\section*{The sharp field edge of a magnetic prism}

\textbf{Student.} My notes treat a magnetic prism that bends electrons through a right angle on a radius $R$. Both faces are tilted by $\tan\varepsilon=1/2$, and a point at distance $2R$ in front is imaged to a point at distance $2R$ behind, in both planes. The field in that calculation jumps from zero to full strength at each face. A gap of finite height $g$ has no such jump, so why should I believe the focus?

\textbf{Lecturer.} Believe half of it. To first order in $g/R$ the horizontal focus and the dispersion stay, and the vertical focus moves. To see where the jump enters, we need the ideal result first. Let $x$ point outward in the bending plane and $y$ along the main field. A prime is a derivative along the path, and $\delta=\Delta p/p$ is the relative momentum deviation. We keep terms linear in $x$, $x'$, $y$, $y'$ and $\delta$. The tilt $\varepsilon$ is positive when an outer ray enters the field later and leaves it earlier than the central ray.

\textbf{Student.} Then the horizontal plane is quick. In the uniform field,
\begin{equation}
x''+\frac{x}{R^2}=\frac{\delta}{R}.
\end{equation}
An outer ray misses a field length $x\tan\varepsilon$ at each face, so it is bent inward by that much less:
\begin{equation}
\Delta x'=+\frac{x\tan\varepsilon}{R}.
\end{equation}

\textbf{Lecturer.} Good. With normal faces, $\varepsilon=0$, a bend $\phi$ and an object distance $u=R\tan a$, the first equation puts the image at
\begin{equation}
v=R\,\frac{\tan a\cos\phi+\sin\phi}{\tan a\sin\phi-\cos\phi}=-R\tan(a+\phi).
\end{equation}
So $v=R\tan b$ with $a+\phi+b=\pi$. The three angles at the centre of curvature add up to a straight line, which is Barber's rule: object, centre and image are collinear. For our tilted faces, the map from object to image acts on $(x/R,\,x',\,\delta)$ as
\begin{equation}
M=\begin{pmatrix}-1&0&4\\-3/4&-1&3/2\\0&0&1\end{pmatrix}.
\end{equation}
The zero in the first row is the focus, and the 4 is the dispersion $x=4R\,\delta$.

\textbf{Student.} And $\delta$ comes from the energy. With kinetic energy $T$ and rest energy $mc^2$, $p^2c^2=T(T+2mc^2)$, so
\begin{equation}
\delta=\frac{\Delta E\,(T+mc^2)}{T(T+2mc^2)}.
\end{equation}
For a loss, $\Delta E$ is negative and the electron lands on the inner side.

\textbf{Lecturer.} Yes, to first order in $\Delta E$. Now the vertical plane, where the uniform field exerts no force along $y$. What focuses there?

\textbf{Student.} The notes say that each face acts as a thin lens,
\begin{equation}
\Delta y'=-\frac{y\tan\varepsilon}{R}. \label{sharp}
\end{equation}
With $\tan\varepsilon=1/2$ its focal length is $2R$. The first face makes the rays parallel and the second brings them together at $2R$. But I don't see where a vertical force comes from if the field at the face points along $y$.

\textbf{Lecturer.} It doesn't point along $y$ everywhere. Let $n$ be the distance along the face normal into the magnet, and write the midplane field as $B_0\,b(n)$, with $b$ rising from 0 to 1. The field is free of curl, so $\partial B_n/\partial y=\partial B_y/\partial n$. Near the midplane this gives
\begin{equation}
B_n=y\,B_0\,b'(n).
\end{equation}
If $b$ is a step, $B_n$ is a spike of vanishing width and finite area. The lens sits in that spike.

\textbf{Student.} So the sharp edge doesn't remove the fringe field. It squeezes it.

\textbf{Lecturer.} Right, and the squeezing is the assumption. Let $\theta$ be the angle between the ray and the face normal, equal to $\varepsilon$ before the entrance face. Let $t$ run along the face toward the outer side, so that $(n,y,t)$ is right-handed. The Lorentz force along $t$ contains $v_nB_y$, and the force along $y$ contains $v_tB_n$ with the same sign and the same charge. The first one turns the ray at the rate $\theta'=-b/R$, so the second gives
\begin{equation}
y''=-\frac{\sin\theta\; b'(n)}{R}\,y. \label{vert}
\end{equation}
Path length and normal distance are related by $dn=\cos\theta\,ds$. Therefore
\begin{equation}
\frac{dy'}{dn}=-\frac{\tan\theta\; b'(n)}{R}\,y,\qquad
\sin\theta=\sin\varepsilon-\frac{I(n)}{R},\qquad
I(n)=\int_{-\infty}^{n}b\,dn'. \label{ray}
\end{equation}

\textbf{Student.} If the spike has no width, $\theta=\varepsilon$ and $y$ is constant while the ray crosses it. The integral of $b'$ is 1, and I recover \eqref{sharp}.

\textbf{Lecturer.} Those two replacements are where the assumption enters. In a fringe of finite width the ray has already begun to turn, so $\theta$ has dropped. It has also begun to be deflected toward the midplane, so it runs closer to the midplane than the straight continuation of the incoming ray.

\textbf{Student.} I object. I can choose where to put my sharp edge. Put it at the position $n_0$ that gives the same total bending, and the fringe on one side compensates the fringe on the other.

\textbf{Lecturer.} Let's use that choice and see what remains. Define $n_0$ by $I(n)=n-n_0$ deep inside, which is equivalent to $\int n\,b'\,dn=n_0$. An incoming ray with slope $y_0'$ would cross this effective edge at height $y_e$. Expanding \eqref{ray} to first order in the fringe width over $R$ gives
\begin{equation}
\tan\theta=\tan\varepsilon-\frac{I}{R\cos^3\varepsilon},
\end{equation}
\begin{equation}
y=y_e\left(1-\frac{\tan\varepsilon}{\cos\varepsilon}\,\frac{I}{R}\right)+\frac{y_0'\,(n-n_0)}{\cos\varepsilon}. \label{height}
\end{equation}

\textbf{Student.} The last term drops out when I multiply by $b'$ and integrate, because $\int(n-n_0)\,b'\,dn=0$. That is my compensation.

\textbf{Lecturer.} It is, and it takes care of the incoming slope. The terms with $I$ do not drop out. Integration by parts gives
\begin{equation}
J=\int b'\,I\,dn=\int b\,(1-b)\,dn, \label{J}
\end{equation}
which is positive for every profile that rises from 0 to 1 without overshoot and over a finite width. Collecting the two terms,
\begin{equation}
\Delta y'=-\frac{y_e}{R}\,(\tan\varepsilon-\kappa),\qquad
\kappa=\frac{J}{R}\left(\frac{1}{\cos^3\varepsilon}+\frac{\tan^2\varepsilon}{\cos\varepsilon}\right)
=\frac{J}{R}\,\frac{1+\sin^2\varepsilon}{\cos^3\varepsilon}. \label{kappa}
\end{equation}
The first term in the bracket is the turning of the ray, and the second is its deflection toward the midplane within the fringe. Both weaken the lens.

\textbf{Student.} Is it still a thin lens at $n_0$? The height changes inside the fringe too.

\textbf{Lecturer.} Deep inside, $I=n-n_0$, so \eqref{height} is a straight line that passes through $y_e$ when traced back to $n_0$. To this order there is a kink at the effective edge and no step. The magnet is its own mirror image about the middle of the bend, so the exit face has the same strength.

\textbf{Student.} Then the horizontal lens must weaken as well. The same fringe bends those rays.

\textbf{Lecturer.} Look at $\sin\theta$ in \eqref{ray}. Once $I=n-n_0$, the direction at a given $n$ is that of a sharp edge at $n_0$. What differs is the position along the face, by
\begin{equation}
\int(\tan\theta-\tan\theta_{\rm sharp})\,dn .
\end{equation}
The integrand is of order $g/R$ over a width of order $g$, so the offset is of order $g^2/R$. It is independent of where along the straight face the ray enters, and its change with angle or momentum carries the same factor. Measured against $R$, the horizontal map changes at order $(g/R)^2$. To first order, $x=4R\,\delta$ at $2R$ is untouched.

\textbf{Student.} You still owe me $J$. I could make it anything by drawing a suitable $b(n)$.

\textbf{Lecturer.} Then let the field equations draw it. Take flat pole faces at $y=\pm g/2$ with magnetic potentials $\pm V/2$. Close the gap at $n=0$ with an iron clamp plate at potential zero, insulated from the poles by a vanishing distance. The iron is ideal, and the beam slit in the plate is so low that we leave out the field it lets through. These are assumptions of the model. With ${\bf B}=\nabla\Phi$, the potential for $n>0$ is
\begin{equation}
\Phi=V\left[\frac{y}{g}+\sum_{k=1}^{\infty}\frac{(-1)^k}{\pi k}\,\sin\frac{2\pi k y}{g}\;e^{-2\pi k n/g}\right].
\end{equation}
The sum vanishes at the poles and cancels $y/g$ at the plate.

\textbf{Student.} I differentiate at $y=0$ and get a geometric series in $q=e^{-2\pi n/g}$:
\begin{equation}
b(n)=1+2\sum_{k=1}^{\infty}(-q)^k=\frac{1-q}{1+q}=\tanh\frac{\pi n}{g}\qquad(n>0).
\end{equation}
In front of the plate, $b=0$.

\textbf{Lecturer.} Now both lengths follow:
\begin{equation}
n_0=\int_0^\infty(1-b)\,dn=\frac{g\ln 2}{\pi},\qquad
J=\frac{g}{\pi}\,(1-\ln 2).
\end{equation}
For $\tan\varepsilon=1/2$ we have $\sin^2\varepsilon=1/5$ and $\cos^2\varepsilon=4/5$, so \eqref{kappa} becomes
\begin{equation}
\kappa=\frac{3\sqrt5}{4\pi}\,(1-\ln2)\,\frac{g}{R}. \label{kmodel}
\end{equation}

\textbf{Student.} Let me put in a radius of 100 mm and an assumed gap of 10 mm. I get $\kappa=$ 0.0164. To first order that is the same as reducing the tilt by $\kappa\cos^2\varepsilon$, or 0.0131 rad per face. That's hardly worth an office hour.

\textbf{Lecturer.} Follow a ray before you decide. It leaves the axis at $2R$ in front of the effective edge with slope $\alpha$. What happens at the first face?

\textbf{Student.} It arrives at height $2R\alpha$, and the weakened lens leaves it with slope $2\kappa\alpha$ instead of zero. Over the arc $\pi R/2$ it climbs to $R\alpha(2+\pi\kappa)$. After the second face, to first order in $\kappa$,
\begin{equation}
y'=-\alpha\left[1-\left(4-\frac{\pi}{2}\right)\kappa\right].
\end{equation}

\textbf{Lecturer.} Divide the height by the downward slope.

\textbf{Student.} The terms with $\pi$ cancel:
\begin{equation}
v_y=2R\,(1+4\kappa)=2R+8\kappa R. \label{shift}
\end{equation}
With \eqref{kmodel}, the shift is
\begin{equation}
8\kappa R=\frac{6\sqrt5}{\pi}\,(1-\ln2)\,g. \label{gapshift}
\end{equation}
The radius has dropped out! For our gap that is 13.1 mm, more than the gap itself.

\textbf{Lecturer.} So a larger magnet with the same gap has a smaller relative error and the same shift in millimetres.

\textbf{Student.} Fine, but I want to record a plasmon loss, and you said the dispersion is untouched. Why should a spectroscopist care about the vertical focus?

\textbf{Lecturer.} Put the plasmon on the same scale. Take electrons of 100 keV that have crossed a model metal film, with an assumed plasmon loss of 15 eV.

\textbf{Student.} Then $4R|\delta|$ is 0.0327 mm. That is how far the plasmon electrons land from those without loss.

\textbf{Lecturer.} At the horizontal focus, a vertical fan with half-angle $\alpha$ has not yet closed. It fills a line of half-length
\begin{equation}
y_{\max}=8\kappa R\,\alpha .
\end{equation}
With an assumed $\alpha=$ 0.005 rad, this is 0.0655 mm, larger than the plasmon displacement.

\textbf{Student.} But the line stands at right angles to the dispersion. If my slit is parallel to it, the energy reading doesn't change.

\textbf{Lecturer.} Agreed, for a parallel slit. Now turn the slit by a small angle $\chi$. An electron at height $y$ meets the slit edge at $x=y\tan\chi$, and you read that offset as energy:
\begin{equation}
|\delta E|=|\Delta E|\,\frac{y_{\max}\tan\chi}{4R|\delta|}.
\end{equation}

\textbf{Student.} For an assumed $\chi=$ 0.02 rad, the two ends of the line are misread by 0.602 eV in opposite directions. With sharp edges both would read correctly, because the line would be a point.

\textbf{Lecturer.} That is the correction in the units of your spectrum. It needs both the finite gap and the turned slit.

\textbf{Student.} Then I'll repair it. The lens is too weak by $\kappa$, so I grind both faces to $\tan\varepsilon=1/2+\kappa$.

\textbf{Lecturer.} Check what this does to the horizontal plane. Write $\tan\varepsilon=1/2+\tau$, with $\tau$ of order $\kappa$, and keep the object at $2R$.

\textbf{Student.} The horizontal image distance is
\begin{equation}
v_x=R\,\frac{1+2\tan\varepsilon}{2-\tan\varepsilon\,(1+2\tan\varepsilon)}=2R+8\tau R
\end{equation}
to first order in $\tau$. Oh. With $\tau=\kappa$ the vertical image returns to $2R$, and the horizontal one leaves by the distance I have just removed.

\textbf{Lecturer.} The vertical strength is now $1/2+\tau-\kappa$, so \eqref{shift} becomes $v_y=2R+8(\kappa-\tau)R$. Where do the two images meet?

\textbf{Student.} At $\tau=\kappa/2$, half of my correction:
\begin{equation}
\tan\varepsilon=\frac12+\frac{\kappa}{2},\qquad v_x=v_y=2R+4\kappa R.
\end{equation}
In our model each face is tilted by a further 0.00655 rad, and the detector plane moves back to 207 mm behind the effective edge. Does the 4 in the dispersion survive that?

\textbf{Lecturer.} Work it out. A ray with momentum deviation $\delta$ leaves the exit face at $x=R\delta$ with slope $(1+\tan\varepsilon)\,\delta$.

\textbf{Student.} At the common image this gives
\begin{equation}
x=R\delta+(2R+4\kappa R)\left(\frac32+\frac{\kappa}{2}\right)\delta=(4+7\kappa)\,R\,\delta
\end{equation}
to first order in $\kappa$. The plasmon displacement grows to 0.0336 mm. So the fringe field leaves the dispersion alone, and my repair changes it.

\textbf{Lecturer.} Yes. The double focus at $2R$ rests on a fringe of zero width. A fringe of finite width weakens the vertical lenses by $\kappa$, and the common focus returns at $2R+4\kappa R$ once half of that loss is put back into the tilt.

As the tilt grows, the horizontal image moves away from the magnet, whereas the vertical image moves toward it. The plot shows both image distances to first order against $\tau$, with the object at $2R$, a radius of 100 mm and a gap of 10 mm. The lines cross at $\tau=\kappa/2$, beyond the sharp-edge focus at $2R$.

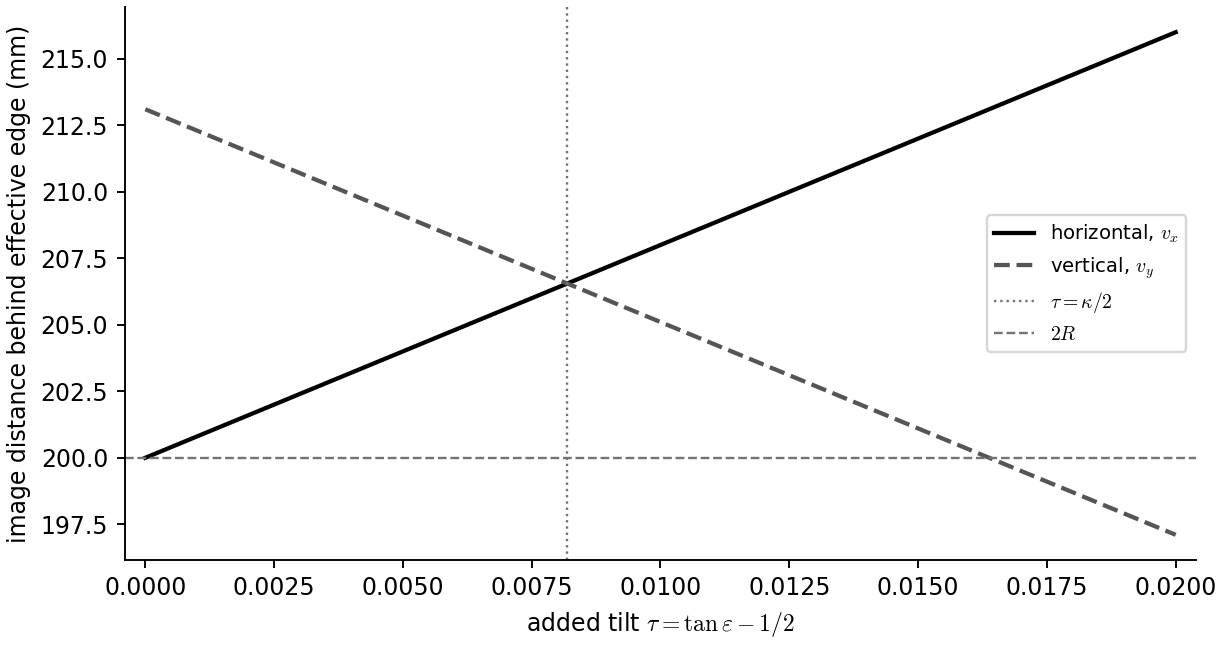

